# Minimum density of discrete levels that pins a gate

## Statement

A sheet of $N$ donor levels per area lies in a dielectric of permittivity $\varepsilon_i=\kappa\varepsilon_0$, at distance $d$ from a metal of work function $\Phi_M$. The levels have depth $E_D$ below the local vacuum level, with $\Delta=\Phi_M-E_D>0$. The effective work function $\Phi_{\rm eff}$ is the height of the local vacuum level, at and beyond the sheet, above the Fermi level of the metal. At zero temperature

$$\Phi_{\rm eff}=\max\left(E_D,\ \Phi_M-U\right),\qquad U=\frac{e^2Nd}{\varepsilon_i}.\tag{1}$$

The gate is called pinned when $\Phi_{\rm eff}=E_D$. This requires

$$N\ge N_c=\frac{\varepsilon_i\,(\Phi_M-E_D)}{e^2d}.\tag{2}$$

Units are SI, $e>0$ is the elementary charge, and work functions are energies. The premises are:

- Each donor is neutral when occupied and carries $+e$ when empty. Both states are nondegenerate, and $N$ is fixed.
- The donors exchange electrons with the metal and are in equilibrium with it.
- Their charge is treated as a uniform sheet, and each level shifts with the potential of that sheet.
- The metal screens at its surface, the dielectric is linear and uniform, and the field beyond the sheet is zero.
- There is no other charge or dipole, so $\Phi_{\rm eff}=\Phi_M$ when all donors are neutral.

## Proof

Let a fraction $f$ of the donors be empty. The sheet carries the charge $\sigma=eNf$ per area and the metal carries $-\sigma$. By Gauss's law the field between them has magnitude $\sigma/\varepsilon_i$ and points toward the metal. The potential at the sheet is therefore higher by $\sigma d/\varepsilon_i$, and electron energies there are lower by $e\sigma d/\varepsilon_i=Uf$:

$$\Phi_{\rm eff}=\Phi_M-Uf.\tag{3}$$

Moving an electron from a donor to the metal in the absence of the field changes the energy by $-\Delta$. Adding the field energy $\sigma^2d/2\varepsilon_i$ gives the energy per area,

$$G(f)=N\left(-\Delta f+\tfrac12Uf^2\right),\qquad \frac{\partial G}{\partial f}=-N\,(\Phi_{\rm eff}-E_D).\tag{4}$$

This parabola has its minimum at $f=\Delta/U=N_c/N$. On the allowed interval $0\le f\le1$ the minimum lies at

$$f=\min(1,\ N_c/N).$$

For $N<N_c$ every donor is empty, and (3) gives $\Phi_{\rm eff}=\Phi_M-U>E_D$. For $N\ge N_c$ it gives $\Phi_{\rm eff}=\Phi_M-\Delta=E_D$. This proves (1) and (2).

Pinning thus takes a definite transferred charge, $eN_c$ per area, and the sheet must hold enough electrons to supply it. The slope $\partial\Phi_{\rm eff}/\partial\Phi_M$ is 1 below the threshold and 0 above it.

## Reference stacks

Consider a model of oxygen vacancies in HfO₂ at $d$ = 0.5 nm from a Pt gate, with each vacancy represented by one donor level. For $\Phi_M$ take the work function of Pt(111), 5.91 eV (compiled value, Tran 2019). The permittivity $\kappa$ = 20 and the depth $E_D$ = 4.5 eV are assumed parameters, so the results below are those of the model. They give $\Delta$ = 1.41 eV and $N_c$ = 3.12 × 10¹⁴ cm⁻².

Two stacks with assumed densities lie on opposite sides of the threshold.

| Stack | $N$ (cm⁻²) | $N/N_c$ | $U$ (eV) | $f$ | $\Phi_{\rm eff}$ (eV) |
|---|---|---|---|---|---|
| A, unpinned | 2.0 × 10¹⁴ | 0.642 | 0.905 | 1 | 5.005 |
| B, pinned | 4.0 × 10¹⁴ | 1.28 | 1.810 | 0.779 | 4.500 |

## Response at zero temperature

**Question.** How do $N_c$ and the effective work functions of A and B respond when one parameter is changed and the others are held fixed?

### Prediction by reasoning

In the following, $\Delta$, $U_A$ and $U_B$ denote the reference values.

**1. The distance is doubled.** The same charge produces twice the potential step, so $N_c$ halves. If its donors stayed empty, A would fall by a further $U_A$. It lies just $\Delta-U_A$ = 0.505 eV above $E_D$, which is less than $U_A$, so it falls by this smaller amount and becomes pinned. B remains at $E_D$ with half as many empty donors.

**2. The permittivity is raised by half.** The step per unit charge drops to 2/3 of its value, so $N_c$ rises by half. A stays unpinned and rises by $U_A/3$. The density of B is less than 3/2 of the original threshold, so B loses its pinning and rises by $\Delta-2U_B/3$.

**3. The metal work function is lowered by $\eta$ = 0.3 eV.** Less charge is needed to bring the levels to the Fermi level, and $N_c$ falls by the fraction $\eta/\Delta$, or 21.3 percent. Since $\eta<\Delta-U_A$, A stays unpinned and falls by the full $\eta$. B does not move. Under a change in the opposite direction, B stays pinned until $\Phi_M$ reaches $E_D+U_B$ = 6.31 eV.

**4. The levels are made deeper by the same $\eta$.** The threshold depends on the difference $\Phi_M-E_D$, so it falls as in change 3. The stacks now exchange roles. The donors of A remain empty, so its potential step and its effective work function are unchanged. B follows the level and rises by $\eta$.

**5. The density is halved.** The threshold does not contain $N$ and is unchanged. A loses half its step and rises by $U_A/2$. B drops below the threshold and rises by $\Delta-U_B/2$.

### Calculation

Evaluating (1) and (2) with each changed parameter gives the following thresholds and shifts from the reference stacks.

| Change | $N_c$ (cm⁻²) | Shift of $\Phi_{\rm eff}$, A (eV) | Shift of $\Phi_{\rm eff}$, B (eV) | Pinned afterwards |
|---|---|---|---|---|
| 1. $d\to2d$ | 1.56 × 10¹⁴ | -0.505 | 0 | A and B |
| 2. $\kappa\to3\kappa/2$ | 4.68 × 10¹⁴ | +0.302 | +0.204 | neither |
| 3. $\Phi_M\to\Phi_M-\eta$ | 2.45 × 10¹⁴ | -0.300 | 0 | B |
| 4. $E_D\to E_D+\eta$ | 2.45 × 10¹⁴ | 0 | +0.300 | B |
| 5. $N\to N/2$ | 3.12 × 10¹⁴ | +0.452 | +0.505 | neither |

Each entry has the predicted sign and size.

## Response to temperature

**Statement.** With $\Phi_M$, $E_D$, $d$ and $\varepsilon_i$ held fixed, heating from zero temperature raises $\Phi_{\rm eff}$ for $N<2N_c$, leaves it unchanged at $N=2N_c$, and lowers it for $N>2N_c$.

**Reasoning.** The entropy of distributing electrons over the levels is largest at $f=1/2$, so heating drives $f$ toward that value. A sheet that is more than half empty regains electrons, its potential step shrinks, and $\Phi_{\rm eff}$ rises. A sheet that is less than half empty does the reverse.

**Proof.** Add the entropy term $Nk_BT\,[f\ln f+(1-f)\ln(1-f)]$ to (4) and minimise. With $\delta=\Phi_{\rm eff}-E_D$,

$$\delta=\Delta-Uf,\qquad f=\frac{1}{1+\exp(-\delta/k_BT)}.\tag{5}$$

The function $\delta+Uf(\delta)$ increases strictly and equals $U/2$ at $\delta=0$. Hence (5) has one root, with the sign of $\Delta-U/2$, which is the sign of $2N_c-N$. For $N\ge N_c$ this root is the thermal shift itself. For $N<N_c$ the shift is $U(1-f)$, which is positive.

**Size.** Three bounds follow from (5).

- For $N<N_c$, the inequalities $\delta>\Delta-U$ and $1-f<\exp(-\delta/k_BT)$ put the shift below $U\exp[-(\Delta-U)/k_BT]$.
- For $N=N_c$, the variable $x=\delta/k_BT$ obeys $x(1+\exp x)=\Delta/k_BT$. Thus $\delta<k_BT\,W(\Delta/k_BT)$, where the Lambert function $W$ is the inverse of $x\exp x$ for positive $x$.
- For $N>N_c$, write $\delta=k_BT\ln[f/(1-f)]$ with $f=(N_c/N)(1-\delta/\Delta)$. A positive $\delta$ puts $f$ below $N_c/N$ and a negative one puts it above. The shift therefore lies between zero and $k_BT\ln[N_c/(N-N_c)]$.

**Calculation.** At $T$ = 300 K the bound for stack A is 2.9 × 10⁻⁹ eV. For the higher densities, numerical solution of (5) gives:

| Density | Bound (meV) | Shift of $\Phi_{\rm eff}$ (meV) |
|---|---|---|
| $N_c$ | +75.6 | +74.6 |
| Stack B | +32.6 | +30.2 |
| $2N_c$ | 0 | 0 |
| $3N_c$ | -17.9 | -17.4 |

Of these densities, the threshold density responds most strongly to heating. All three bounds vanish as $T\to0$, so the solution of (5) returns to (1) on both sides of the threshold and at the threshold itself.

The zero-temperature law (1) is compared with the solution of (5) at $T$ = 300 K in the plot of $\Phi_{\rm eff}$ against $N/N_c$, with $\Phi_M$ = 5.91 eV and $E_D$ = 4.5 eV held fixed. At zero temperature $\Phi_{\rm eff}$ falls linearly from $\Phi_M$ and stays at $E_D$ from $N=N_c$ on, with stacks A and B on opposite sides of the kink. Heating rounds the kink, raising $\Phi_{\rm eff}$ there by 74.6 meV, and the two curves cross at $N=2N_c$.

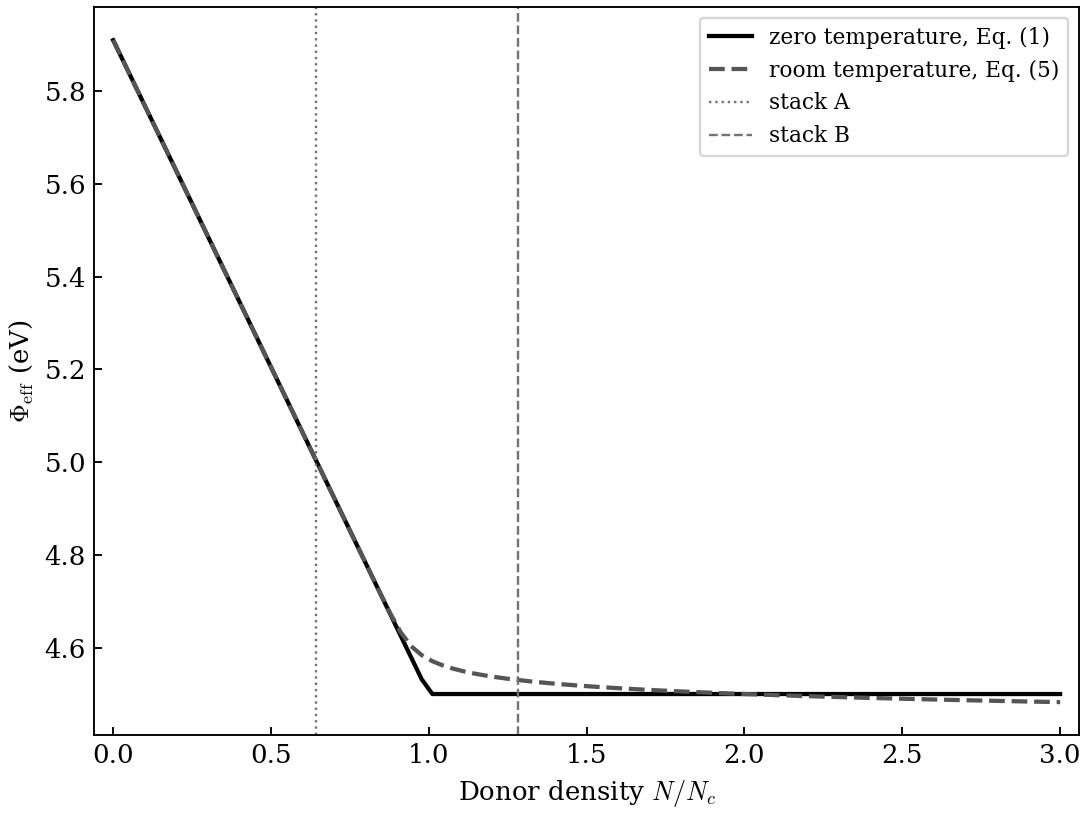

